\section*{Curl of a spalled film-and-crystal foil}

I consider a stressed film of thickness $h$ on a crystal. A crack runs parallel to the interface at depth $d$ in the crystal and frees a foil of total thickness
\begin{equation}
H=h+d .
\end{equation}
I want the curvature of this foil when both layers have the same Young's modulus $E$ and Poisson ratio $\nu$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Before release the crystal is thick, flat and free of stress. The film carries the same normal stress $\sigma$ in every in-plane direction, with $\sigma>0$ for tension.
\item Both layers are linear elastic and isotropic, with $E>0$ and $0\le\nu<1/2$, and the interface does not slip.
\item The faces of the foil are free, and I set the stress normal to the foil to zero throughout. Straight lines normal to the midplane stay straight and normal to it.
\item Strains are small, so I keep them to first order. Rotations may be large.
\item The strain of the midplane and the curvature are uniform over the foil. Gravity and contact between parts of the foil are absent.
\end{enumerate}

I measure all strains from the attached, flat state. The coordinate $z$ starts at the midplane of the foil and points towards the film. The crystal then fills $-H/2<z<H/2-h$, and the film fills $H/2-h<z<H/2$. A curvature is positive when the film lies on the inner, concave side.

\subsection*{Why the foil rolls into a cylinder}

Uniform midplane strain turns the flat metric of the midplane into another metric with constant coefficients. Such a metric has zero Gaussian curvature. By Gauss's theorem the product of the two principal curvatures of the midplane is therefore zero:
\begin{equation}
\kappa_x\kappa_y=0 .
\end{equation}
At least one principal curvature vanishes. I name the axes so that $\kappa_y=0$ and write $\kappa_x=\kappa$. With uniform $\kappa$ the shape is a circular cylinder whose generators run along $y$.

Let $a$ and $b$ be the midplane strains along $x$ and $y$. A fibre along $x$ at height $z$ lies nearer to the cylinder axis when $z>0$ and $\kappa>0$, so bending shortens it by the fraction $\kappa z$. A fibre along $y$ is not bent. To first order,
\begin{equation}
e_x=a-\kappa z,\qquad e_y=b .
\label{eq:strain}
\end{equation}
The transverse direction is thus straight, and its strain change is the same at every depth. I leave $b$ free for now. Holding the transverse length fixed is the special case $b=0$.

A uniform midplane shear could be added to these strains. The film stress is equal in all in-plane directions and has no shear component, so it does no work on that shear. The elastic energy of the shear is quadratic and positive, and its product with the bending strain vanishes in the isotropic energy. The lowest energy therefore has zero shear, and I omit it.

\subsection*{Stress change in each layer}

Let $s_x$ and $s_y$ be the stress changes after release. With no stress along $z$, Hooke's law reads
\begin{equation}
e_x=\frac{s_x-\nu s_y}{E},\qquad e_y=\frac{s_y-\nu s_x}{E}.
\end{equation}
I add $\nu$ times the second relation to the first. This removes $s_y$ and gives $e_x+\nu e_y=(1-\nu^2)s_x/E$. The same step with the axes exchanged gives $s_y$. With the plate modulus
\begin{equation}
B=\frac{E}{1-\nu^2},
\end{equation}
the stress changes are
\begin{equation}
s_x=B(e_x+\nu e_y),\qquad s_y=B(e_y+\nu e_x).
\end{equation}
Let $f(z)$ equal 1 in the film and 0 in the crystal. The full stresses after release are
\begin{equation}
\sigma_x=\sigma f+B(e_x+\nu e_y),\qquad
\sigma_y=\sigma f+B(e_y+\nu e_x).
\label{eq:stress}
\end{equation}

\subsection*{Energy per area}

I integrate stress over strain from the attached state to the released state. The change of elastic energy per volume is
\begin{equation}
w=\sigma f(e_x+e_y)+\frac B2\left(e_x^2+e_y^2+2\nu e_xe_y\right).
\end{equation}
Its derivatives with respect to $e_x$ and $e_y$ return the stresses in \eqref{eq:stress}, which confirms the expression.

The energy per area $u$ is the integral of $w$ over the thickness. Three integrals are needed. Two run over the whole foil:
\begin{equation}
\int_{-H/2}^{H/2}z\,dz=0,\qquad
\int_{-H/2}^{H/2}z^2\,dz=\frac{H^3}{12}.
\end{equation}
The third runs over the film:
\begin{equation}
\int_{H/2-h}^{H/2}z\,dz=\frac{h(H-h)}2=\frac{hd}2 .
\label{eq:arm}
\end{equation}
It equals the film thickness times the distance $d/2$ between the middle of the film and the midplane of the foil.

I insert \eqref{eq:strain} into $w$. The terms $-2a\kappa z$ and $-2\nu b\kappa z$ are odd in $z$ and drop out because $B$ is the same in both layers. The result is
\begin{equation}
u=\sigma h(a+b)-\frac{\sigma hd}{2}\kappa
+\frac B2\left[H(a^2+b^2+2\nu ab)+\frac{H^3}{12}\kappa^2\right].
\label{eq:energy}
\end{equation}
No product of $\kappa$ with $a$ or $b$ is left. Equal moduli separate the bending from the uniform contraction.

\subsection*{The curvature}

The released foil takes the lowest energy among the uniform cylindrical states. Setting the derivative of \eqref{eq:energy} with respect to $\kappa$ to zero gives
\begin{equation}
-\frac{\sigma hd}{2}+\frac{BH^3}{12}\kappa=0 .
\label{eq:moment}
\end{equation}
I solve for $\kappa$ and restore $B$ and $H$:
\begin{equation}
\boxed{\;\kappa=\frac{6\sigma hd\,(1-\nu^2)}{E\,(h+d)^3}\;}
\label{eq:main}
\end{equation}
The coefficient of $\kappa^2$ in \eqref{eq:energy} is positive, so this is the minimum. A tensile film gives $\kappa>0$ and ends up on the inside of the roll. A compressive film ends up on the outside.

At this curvature the energy lies below that of the unbent foil with the same $a$ and $b$. The difference follows from \eqref{eq:energy} and \eqref{eq:moment}:
\begin{equation}
u(\kappa)-u(0)=-\frac{\sigma hd\,\kappa}{4}.
\end{equation}
Since $\kappa$ has the sign of $\sigma$, this is negative for either sign of the film stress. Rolling thus lowers the energy. Isotropic layers and an equal stress in all in-plane directions give the same energy for every orientation of the cylinder axis, so the model does not select that orientation.

\subsection*{The transverse strain}

The derivatives of \eqref{eq:energy} with respect to $a$ and $b$ are the net forces per width along $x$ and $y$. If both lengths may change, both forces vanish:
\begin{equation}
\sigma h+BH(a+\nu b)=0,\qquad \sigma h+BH(b+\nu a)=0 .
\end{equation}
Subtracting the two gives $(1-\nu)(a-b)=0$ and hence $a=b$. Then
\begin{equation}
a=b=-\frac{\sigma h}{BH(1+\nu)}=-\frac{(1-\nu)\sigma h}{EH}.
\label{eq:contraction}
\end{equation}
The quadratic form $a^2+b^2+2\nu ab$ is positive for $|\nu|<1$ unless $a=b=0$, so this too is a minimum.

If the transverse length is held instead, then $b=0$, and the force along $x$ vanishes at $a=-\sigma h/(BH)$. The support must then supply the transverse force per width
\begin{equation}
N_y=\sigma h+\nu BHa=(1-\nu)\sigma h .
\end{equation}
Equation \eqref{eq:moment} contains neither $a$ nor $b$, so the curvature is the same in both cases. The factor $1-\nu^2$ comes from the straight transverse direction, and a fixed transverse length is not required.

\subsection*{Check by forces and moments}

I now put the free solution back into \eqref{eq:stress}. From the force balance, $B(a+\nu b)=-\sigma h/H$. From \eqref{eq:main}, $B\kappa=6\sigma hd/H^3$. The stress along the curved direction is
\begin{equation}
\sigma_x=\sigma\left(f-\frac hH-\frac{6hd}{H^3}z\right).
\label{eq:profile}
\end{equation}
The elastic constants have cancelled. The integral of \eqref{eq:profile} over the thickness is $\sigma(h-h)=0$. Its first moment is
\begin{equation}
\int_{-H/2}^{H/2}\sigma_xz\,dz
=\sigma\left(\frac{hd}{2}-\frac{6hd}{H^3}\,\frac{H^3}{12}\right)=0 .
\end{equation}
A cut across the curved direction therefore carries neither a net force nor a moment, as a free end requires.

Along the generators the bending term carries an extra factor $\nu$:
\begin{equation}
\sigma_y=\sigma\left(f-\frac hH-\frac{6\nu hd}{H^3}z\right).
\end{equation}
The net force is again zero, but a moment per length remains:
\begin{equation}
M_y=\int_{-H/2}^{H/2}\sigma_yz\,dz=(1-\nu)\frac{\sigma hd}{2}.
\end{equation}
This moment is the reaction to the condition $\kappa_y=0$. The uniform cylinder is in full local equilibrium when the two curved edges are supplied with $M_y$. Without that supply, \eqref{eq:main} is the energy minimum within the uniform states of premise 5.

The profile also gives the stress at the two faces of the crystal layer. On the split face, $z=-H/2$, I find
\begin{equation}
\sigma_x=\sigma\,\frac{h(2d-h)}{H^2}.
\label{eq:back}
\end{equation}
On the crystal side of the interface, $z=(d-h)/2$, I find
\begin{equation}
\sigma_x=-\sigma\,\frac{h(h^2-hd+4d^2)}{H^3}.
\label{eq:interface}
\end{equation}
The bracket in \eqref{eq:interface} equals $(h-d/2)^2+15d^2/4$ and is positive. Along the curved direction a tensile film thus compresses the crystal next to the interface, and it puts the split face in tension when $d>h/2$.

\subsection*{Where the Poisson factor comes from}

For comparison I evaluate the bending energy of a shallow cap with equal curvatures $\kappa_s$ in both directions. I leave out the midplane stretching that its Gaussian curvature demands. With $e_x=e_y=-\kappa_sz$ the energy per area is
\begin{equation}
u_s=-\sigma hd\,\kappa_s+\frac{B(1+\nu)H^3}{12}\kappa_s^2 .
\end{equation}
Its minimum lies at
\begin{equation}
\kappa_s=\frac{6\sigma hd}{B(1+\nu)H^3}
=\frac{6\sigma hd(1-\nu)}{E(h+d)^3}=\frac{\kappa}{1+\nu}.
\end{equation}
The cap carries the factor $1-\nu$ and the cylinder carries $1-\nu^2$. In the cap, bending along $y$ adds to the moment along $x$ through Poisson's ratio, so for $\nu>0$ a smaller curvature balances the film. The cap violates premise 5 because its Gaussian curvature $\kappa_s^2$ is not zero.

\subsection*{Dependence on the splitting depth}

At fixed film thickness and stress I differentiate \eqref{eq:main} with respect to $d$:
\begin{equation}
\frac{\partial\kappa}{\partial d}
=\frac{6\sigma h(1-\nu^2)}{E}\,\frac{h-2d}{(h+d)^4}.
\end{equation}
For a tensile film the curvature rises with depth up to $d=h/2$ and falls beyond it. At the maximum the split face is free of $\sigma_x$, by \eqref{eq:back}.

For a film much thinner than the crystal layer, the leading term in $h$ is
\begin{equation}
\kappa\simeq\frac{6\sigma h(1-\nu^2)}{Ed^2}.
\end{equation}
In the opposite limit $d\to0$ the curvature vanishes, because a uniformly stressed single layer has no lever arm in \eqref{eq:arm}.

\subsection*{Illustration: nickel on silicon with equal moduli}

I take a nickel film of $h=$ 5 $\mu$m on a silicon layer of $d=$ 15 $\mu$m, with an assumed tensile film stress of 500 MPa. The equal-modulus estimate assigns one isotropic solid to both layers, and I assume that this solid has the orientation-averaged stiffness of silicon. The compiled values for silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The Voigt averages of the bulk and shear moduli are
\begin{equation}
\beta=\frac{C_{11}+2C_{12}}{3},\qquad
G=\frac{C_{11}-C_{12}+3C_{44}}{5} .
\end{equation}
The isotropic relations then give
\begin{equation}
E=\frac{9\beta G}{3\beta+G},\qquad \nu=\frac{3\beta-2G}{2(3\beta+G)} .
\end{equation}
They yield $E=$ 166 GPa and $\nu=$ 0.218.

Equation \eqref{eq:main} gives a curvature of 162 m$^{-1}$, which is a radius of 6.19 mm, with the nickel on the inside. The bending strain at the faces, $\kappa H/2$, is 0.162 percent. This is below one percent, in keeping with premise 4. A strip with a length of $2\pi/\kappa=$ 38.9 mm along the curved direction closes into one full ring. These figures belong to the model foil with the assumed stress and the assumed common stiffness.

How strongly does the curl of this foil depend on the depth at which the crack runs? The plot shows $\kappa$ from \eqref{eq:main} against $d$, with the film thickness held at 5 $\mu$m, the film stress at 500 MPa and the elastic constants as above. The curvature climbs steeply to 511 m$^{-1}$ at $d=h/2$ and then falls more gradually, so the foil with $d=$ 15 $\mu$m lies on the falling side, where a deeper crack gives a flatter foil.

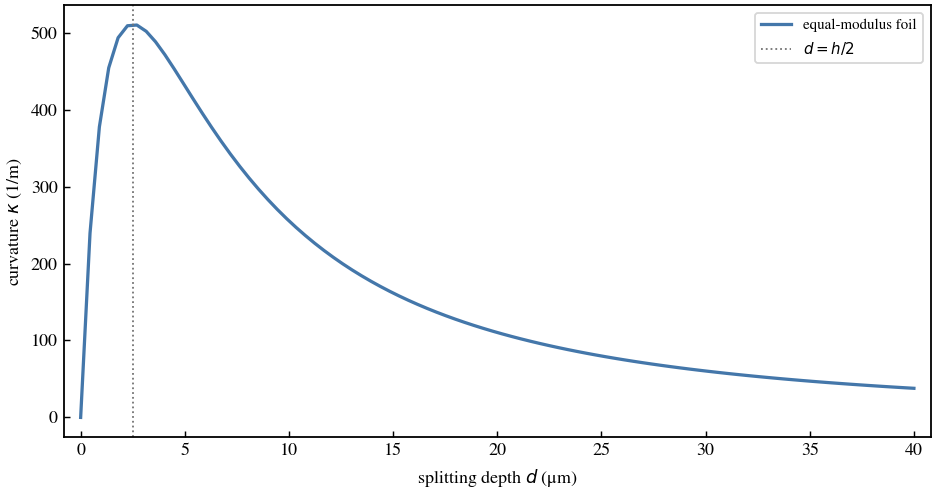

